# Classical cut-offs in optical-field emission: peak field, not rms field

## Problem and conventions

Model nanotube emitter, laser wavelengths $\lambda$ from 400 to 800 nm.

- Incident light: travelling plane wave in vacuum, polarised along the tube axis, cycle-averaged intensity $I$ = 1.5 × 10¹¹ W/cm².
- Assumed field enhancement at the apex: $\beta$ = 20, the same at all wavelengths.
- Assumed work function: $\phi$ = 5 eV.
- $e>0$, electron mass $m$, $\omega=2\pi c/\lambda$. $x$ is the distance outward from the surface.
- $E$ is the **peak** local field. The force on the electron, counted positive outward, is $eE\cos\theta$ with $\theta=\omega t$.

Premises for the cut-offs:

1. Keldysh parameter $\gamma=\omega\sqrt{2m\phi}/(eE)<1$. Emission is idealised as release at rest at $x=0$, at a phase with outward force.
2. The local field is uniform along the electron's path until the pulse has passed.
3. The envelope is constant during the motion near the surface and then falls slowly over many cycles.
4. Image force and space charge are left out.
5. A returning electron is reversed elastically once, at its first return.

Wanted: the highest final kinetic energies of direct and of backscattered electrons, and the energy scale when the near field decays within a short length.

## Attempt (WRONG: rms field used as amplitude)

From $I=\varepsilon_0 c\,\langle E_\mathrm{inc}^2\rangle$ the local field is taken as

$$E'=\beta\sqrt{\frac{I}{\varepsilon_0 c}},$$

which gives 15.0 V/nm. The force is then written as

$$F(t)=eE'\cos\omega t .$$

With $U_p'=e^2E'^2/(4m\omega^2)$, the attempt finds at 800 nm:

- $U_p'$ = 1.79 eV
- direct cut-off $2U_p'$ = 3.59 eV
- backscattered cut-off, 10.008 $U_p'$ = 17.9 eV
- $\gamma'$ = 1.18

Since $\gamma'\propto 1/\lambda$ and $\gamma'>1$ at the longest wavelength, the attempt concludes that the condition $\gamma<1$ is met nowhere in the range. Both the energies and this conclusion are wrong.

## Symptom

Compute the intensity back from the force that was used. An incident field $(E'/\beta)\cos\omega t$ carries

$$\varepsilon_0 c\left(\frac{E'}{\beta}\right)^2\langle\cos^2\omega t\rangle=\frac{I}{2},$$

that is, 7.50 × 10¹⁰ W/cm² instead of the given 1.5 × 10¹¹ W/cm². Half the light has gone missing.

## Faulty line

The faulty line is $F(t)=eE'\cos\omega t$. The factor in front of the cosine must be the amplitude, but $E'$ is the rms value, which has already been averaged over the cosine. The average is taken twice. The mended line is

$$F(t)=eE\cos\omega t,\qquad E=\beta\sqrt{\frac{2I}{\varepsilon_0 c}}=\sqrt2\,E',$$

with $E$ = 21.3 V/nm.

## Mended derivation

### Motion in the uniform field

Define the quiver velocity and the quiver length

$$v_q=\frac{eE}{m\omega},\qquad l_q=\frac{eE}{m\omega^2}.$$

Release at rest at phase $\theta_0$ gives

$$v=v_q(\sin\theta-\sin\theta_0),$$

$$x=l_q\left[\cos\theta_0-\cos\theta-(\theta-\theta_0)\sin\theta_0\right].$$

The cycle average of the oscillating kinetic energy is

$$U_p=\tfrac12 m v_q^2\langle\sin^2\theta\rangle=\frac{e^2E^2}{4m\omega^2}.$$

The averaging is already contained in the factor 4, so $E$ here is the peak field. Also $\gamma^2=\phi/(2U_p)$.

When the envelope falls slowly, the oscillating part of $v$ dies out and the drift velocity remains.

### Direct electrons

For $-\pi/2<\theta_0<0$ the drift $-v_q\sin\theta_0$ points outward. The minima of $x$ after release lie at $\theta=\theta_0+2\pi n$, with $n=1,2,\dots$, where

$$x=2\pi n\,l_q|\sin\theta_0|>0 .$$

These electrons never return. Their final energy is

$$W_\mathrm{dir}=\tfrac12mv_q^2\sin^2\theta_0=2U_p\sin^2\theta_0<2U_p .$$

The bound $2U_p$ is approached as $\theta_0\to-\pi/2$, where the force at release goes to zero.

### Backscattered electrons

For $0<\theta_0<\pi/2$ the drift points inward. Let the return phase be $\theta_1=\theta_0+\tau$. Setting $x=0$ gives

$$\tan\theta_0=\frac{1-\cos\tau}{\tau-\sin\tau}.$$

With $h=\tau/2$, the derivative of the right side is

$$\frac{4\sin h\,(h\cos h-\sin h)}{(\tau-\sin\tau)^2}.$$

The bracket $h\cos h-\sin h$ vanishes at $h=0$ and has derivative $-h\sin h$. It is therefore negative for $0<h<\pi$. So $\tan\theta_0$ falls steadily from infinity to 0 as $\tau$ goes from 0 to $2\pi$, and each $\theta_0$ has one return in this interval: the first.

Elastic reversal changes the sign of $v$ at $\theta_1$. Afterwards

$$v=v_q(u+\sin\theta),\qquad u=\sin\theta_0-2\sin\theta_1,$$

and for $u>0$ the final energy is $W_\mathrm{bs}=2u^2U_p$, provided the electron does not come back.

To maximise $u$, differentiate the return condition:

$$\frac{d\theta_1}{d\theta_0}=\frac{\tau\cos\theta_0}{\sin\theta_1-\sin\theta_0}.$$

Then $du/d\theta_0=0$ requires

$$\sin\theta_1-\sin\theta_0=2\tau\cos\theta_1 .$$

Solving this together with the return condition:

- release at $\theta_0$ = 15.0° after the field peak
- return at $\theta_1$ = 262°
- $u$ = 2.237

Since $u>1$, the velocity $v_q(u+\sin\theta)$ stays positive and the electron does not come back. The cut-off is

$$W_\mathrm{bs,max}=\kappa U_p,\qquad \kappa=2u^2,$$

with $\kappa$ = 10.008.

### Decaying near field: quiver quenching

Replace premise 2 by a local field that falls as $e^{-x/l_F}$, and drop the backscattering. The ratio of decay length to quiver length is

$$\delta=\frac{l_F}{l_q}=\frac{l_Fm\omega^2}{eE}.$$

Premise 1 now also requires a tunnel exit at the field peak. The potential energy falls by $eEl_F$ in total, so $eEl_F>\phi$ is needed, which is

$$\delta>\frac{\gamma^2}{2}.$$

Take $\delta\ll1$, with $\gamma$ small enough to meet this condition, and release at the peak, $\theta_0=0$. To leading order the force keeps its phase during the escape. With $\xi=x/l_F$,

$$\tfrac12mv^2=eEl_F\left(1-e^{-\xi}\right).$$

Integrating $dt=dx/v$ gives the phase elapsed up to $\xi$:

$$\omega t=\sqrt{2\delta}\;\operatorname{arcosh}\!\left(e^{\xi/2}\right).$$

For $\delta$ = 0.1, a fraction 0.9 of the energy is gained within $\omega t$ = 0.813 rad. This is less than the $\pi/2$ left before the force reverses.

The first correction follows by putting this phase into the work integral. With $y=\operatorname{arcosh}(e^{\xi/2})$ and $\cos\omega t\approx1-\delta y^2$,

$$\frac{W}{eEl_F}=1-\delta\int_0^\infty 2y^2\,\frac{\tanh y}{\cosh^2y}\,dy+O(\delta^2)=1-2\delta\ln2+O(\delta^2).$$

For another fixed release phase with $|\theta_0|<\pi/2$, the leading result is $W=eEl_F\cos\theta_0$. The energy scale is therefore

$$W_\mathrm{q}=eEl_F=4\delta\,U_p .$$

At fixed $E$ and $l_F$ it does not depend on wavelength, whereas $U_p\propto\lambda^2$. For $\delta\ll1$ it lies far below the uniform-field value $2U_p$: the electron leaves the field within a fraction of a cycle.

## Size of the error

Factors caused by $E'=E/\sqrt2$:

| Quantity | Depends on field as | Wrong / right |
|---|---|---|
| $U_p$ and both cut-offs | $E^2$ | $1/2$ |
| $\gamma$, and $\delta$ at fixed $l_F$ | $1/E$ | $\sqrt2$ |
| quenched energy $eEl_F$ | $E$ | $1/\sqrt2$ |

If the cycle average of $|\cos\omega t|$ is used instead of the rms value, the field is multiplied by $2/\pi$ and the cut-offs by $4/\pi^2$ = 0.405.

Values for the model emitter:

| Quantity | Peak field (right) | Rms field (wrong) |
|---|---|---|
| $\gamma$ at 800 nm | 0.835 | 1.18 |
| $U_p$ at 800 nm | 3.59 eV | 1.79 eV |
| direct cut-off at 800 nm | 7.17 eV | 3.59 eV |
| backscattered cut-off at 800 nm | 35.9 eV | 17.9 eV |
| direct cut-off at 700 nm | 5.49 eV | 2.75 eV |
| backscattered cut-off at 700 nm | 27.5 eV | 13.7 eV |
| wavelength at which $\gamma=1$ | 668 nm | 945 nm |
| wavelength above which $\delta$ = 0.1 allows a tunnel exit, $\gamma^2<2\delta$ | 1490 nm | 2110 nm |

Consequences:

- At 800 nm the slip lowers the backscattered cut-off by 17.9 eV.
- With the peak field, $\gamma<1$ holds from 668 nm up to 800 nm. With the rms field this window disappears from the range.
- At 400 nm the peak field gives $\gamma$ = 1.67. Premise 1 fails there, so no cut-off is quoted.
- With the peak field, quenching to $\delta$ = 0.1 needs a wavelength above 1490 nm, because at shorter ones the near field leaves no tunnel exit. The model emitter therefore does not reach it between 400 and 800 nm.

The peak-field curve drops below $\gamma=1$ at 668 nm, while the rms-field curve stays above this limit all the way to 800 nm. Both show the Keldysh parameter against wavelength, with $I$ = 1.5 × 10¹¹ W/cm², $\beta$ = 20 and $\phi$ = 5 eV held fixed.

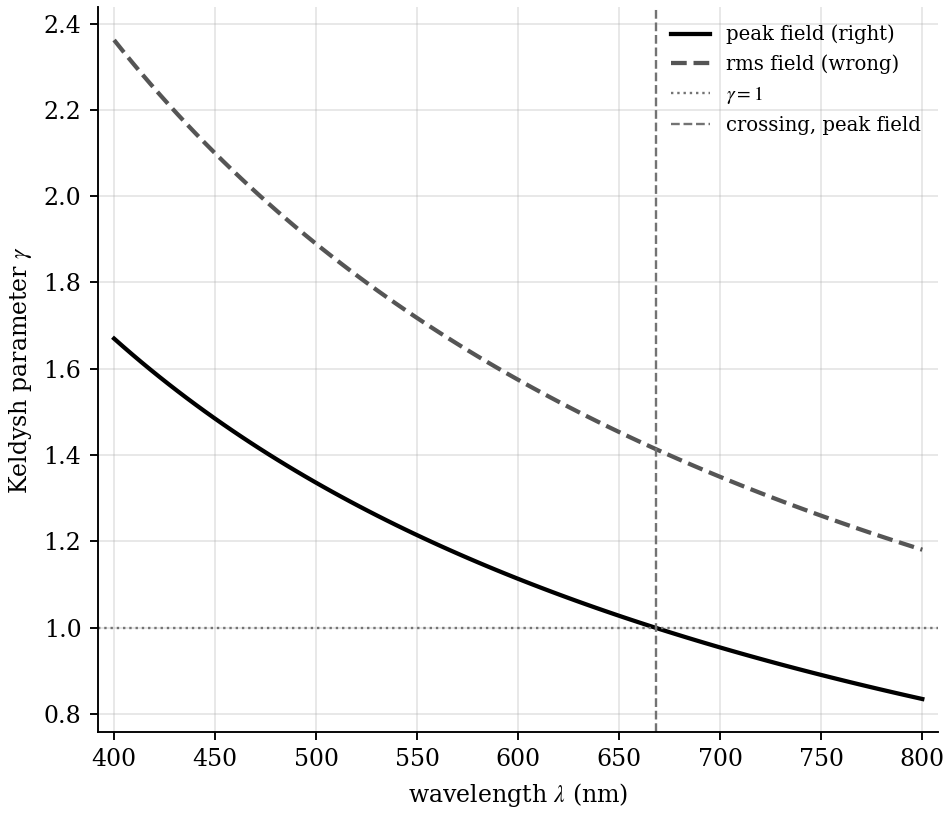

